\section*{Width targets for repeated spacer double patterning}

\textbf{Problem.} Lines of width $w=18$~nm at pitch $p=40$~nm are to be made by spacer double patterning. Find the mandrel width and the spacer thicknesses when the doubling step is applied $N$ times, and evaluate them for $N=1,2,3$ (double, quadruple and octuple patterning).

\textbf{Premises.} The cross-section is periodic, with vertical walls and no etch bias. The mandrels, generation $0$, have width $s_0$ and pitch $P=2^Np$. Each step puts a spacer of thickness $s_{k+1}$ on both walls of every line of generation $k$ and then removes those lines; the spacers form generation $k+1$. Thus $s_N=w$, with $0<w<p$. Overlapping spacers merge, so a valid design needs a positive space between all neighbours.

\subsection*{A wrong attempt}

\emph{This attempt contains an error, and its general answer is wrong.} Its widths carry a tilde.

A line centred at $x$ leaves two spacers centred at
\begin{equation}
x_\pm=x\pm\frac{s_k+s_{k+1}}{2}.
\label{eq:centres}
\end{equation}
The finished lines must have pitch $p$, so the attempt sets the separation $x_+-x_-$ equal to $p$ at every step:
\begin{equation}
\tilde s_k+\tilde s_{k+1}=p,\qquad k=0,\dots,N-1.\qquad\text{(wrong)}
\label{eq:slip}
\end{equation}
Working back from $\tilde s_N=w$, the widths alternate between $w$ and $p-w$:
\begin{equation}
\tilde s_{N-j}=p\,\frac{1-(-1)^j}{2}+(-1)^jw.\qquad\text{(wrong)}
\label{eq:wrong}
\end{equation}
For $N=1$ this gives a mandrel of 22~nm. For $N=2$ it gives a mandrel of 18~nm, followed by spacers of 22~nm and 18~nm.

\subsection*{The symptom}

Every final space must equal $p-w=22$~nm. For $N=1$, with $P=80$~nm, the two spaces $s_0$ and $P-s_0-2s_1$ both have this value, so a single doubling does not expose the error.

For $N=2$, with $P=160$~nm, each period has four spaces. Two are left by the removed first spacers and have width $s_1$. The other two lie at the former mandrel (core) and between former mandrels (outer):
\begin{equation}
g_{\mathrm{core}}=s_0-2s_2,\qquad g_{\mathrm{outer}}=P-s_0-2s_1-2s_2.
\label{eq:spaces}
\end{equation}
The attempted widths give
\begin{equation}
\tilde g_{\mathrm{core}}=-w=-18\ \text{nm},\qquad
\tilde g_{\mathrm{outer}}=2p-w=62\ \text{nm}.
\end{equation}
The negative space gives the error away. Applying Eq.~\eqref{eq:centres} twice to a mandrel centred at zero puts the final lines at $-p,0,0,p$. The two inner spacers coincide, leaving three lines per period where four are required.

\subsection*{The faulty line}

Equation~\eqref{eq:slip} is at fault. The two spacers on one line are neighbours in generation $k+1$, so their separation must be the pitch of \emph{that} generation. It has $2^{k+1}$ lines per period $P$, and its pitch equals $p$ at the last step, $k=N-1$, but exceeds $p$ at each earlier step.

\subsection*{The mended derivation}

Suppose generation $k+1$ has uniform pitch $p_{k+1}$. Equation~\eqref{eq:centres} then requires $s_k+s_{k+1}=p_{k+1}$. The parent lines sit at the midpoints of successive disjoint pairs, so generation $k$ is also uniform, with pitch $p_k=2p_{k+1}$. Induction from $p_N=p$ gives the closure conditions
\begin{equation}
s_k+s_{k+1}=\frac{P}{2^{k+1}}=2^{N-k-1}p,\qquad k=0,\dots,N-1.
\label{eq:closure}
\end{equation}
Putting $k=N-j$ yields $s_{N-j}=2^{j-1}p-s_{N-j+1}$. Repeated substitution down to $s_N=w$ produces an alternating sum,
\begin{equation}
s_{N-j}=(-1)^{j-1}p\sum_{i=0}^{j-1}(-2)^i+(-1)^jw.
\end{equation}
The geometric sum equals $[1-(-2)^j]/3$, and therefore
\begin{equation}
\boxed{s_{N-j}=p\,\frac{2^j-(-1)^j}{3}+(-1)^jw},\qquad j=0,\dots,N.
\label{eq:right}
\end{equation}
The coefficients of $p$ are the Jacobsthal numbers $0,1,1,3,5,\dots$. Read back from the last spacer, the targets are $w$, $p-w$, $p+w$, $3p-w$, $5p+w$, and so on.

These targets are also sufficient. If $0<s_{k+1}<p_{k+1}$, Eq.~\eqref{eq:closure} gives $0<s_k<p_{k+1}<p_k$, so $0<w<p$ makes every width positive. Starting from mandrels at pitch $P$, each step then halves the pitch and leaves equal positive spaces $p_{k+1}-s_{k+1}=s_k$.

For $N=2$ the targets are $s_0=58$~nm, $s_1=22$~nm and $s_2=18$~nm. Equation~\eqref{eq:spaces} now gives $g_{\mathrm{core}}=g_{\mathrm{outer}}=22$~nm, as required.

Equation~\eqref{eq:spaces} also shows that no other mandrel width will do: the plot gives both spaces against $s_0$ at fixed $P=160$~nm, $s_1=22$~nm and $s_2=18$~nm. Widening the mandrel opens the core space and narrows the outer space by the same amount, so the two are equal only at $s_0=58$~nm. The core space closes at $s_0=2w=36$~nm, and the attempted mandrel of 18~nm, marked by the points, lies well inside the range where the inner spacers merge.

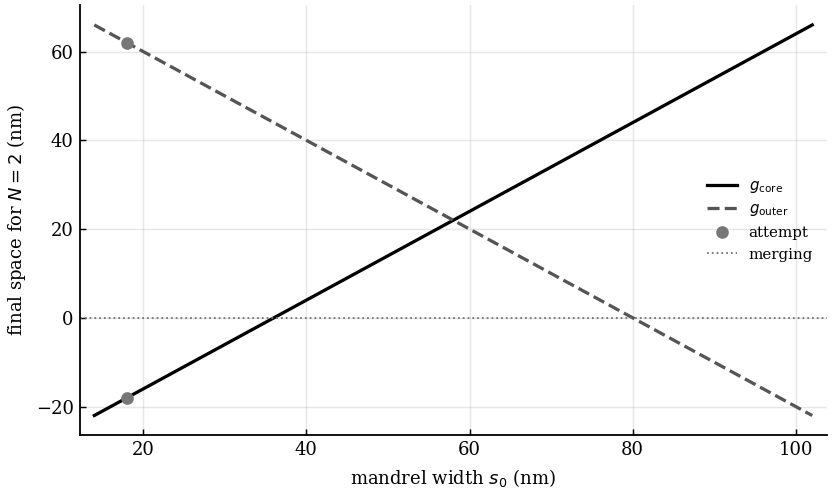

\subsection*{Size of the error}

Subtracting Eq.~\eqref{eq:right} from Eq.~\eqref{eq:wrong} gives
\begin{equation}
\tilde s_{N-j}-s_{N-j}=-p\,\frac{2^{j+1}-3+(-1)^j}{6}.
\end{equation}
The error is independent of $w$, vanishes for $j=0$ and $j=1$, and is negative for $j\ge2$. For the mandrel, $j=N$:

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $P$ (nm) & wrong $\tilde s_0$ (nm) & correct $s_0$ (nm) & error (nm)\\
\hline
1 & 80 & 22 & 22 & 0\\
2 & 160 & 18 & 58 & -40\\
3 & 320 & 22 & 102 & -80\\
\hline
\end{tabular}
\end{center}

In double patterning to 40~nm pitch with 18~nm lines the error is zero: the single closure condition is also the last one, and the faulty reasoning reaches the correct 22~nm mandrel. With two doublings the mandrel is too narrow by one final pitch, or 69\% of its target, and one line in four is lost. With three doublings the mandrel is too narrow by two final pitches, or 78\%, and the first spacer is 18~nm thick instead of 58~nm.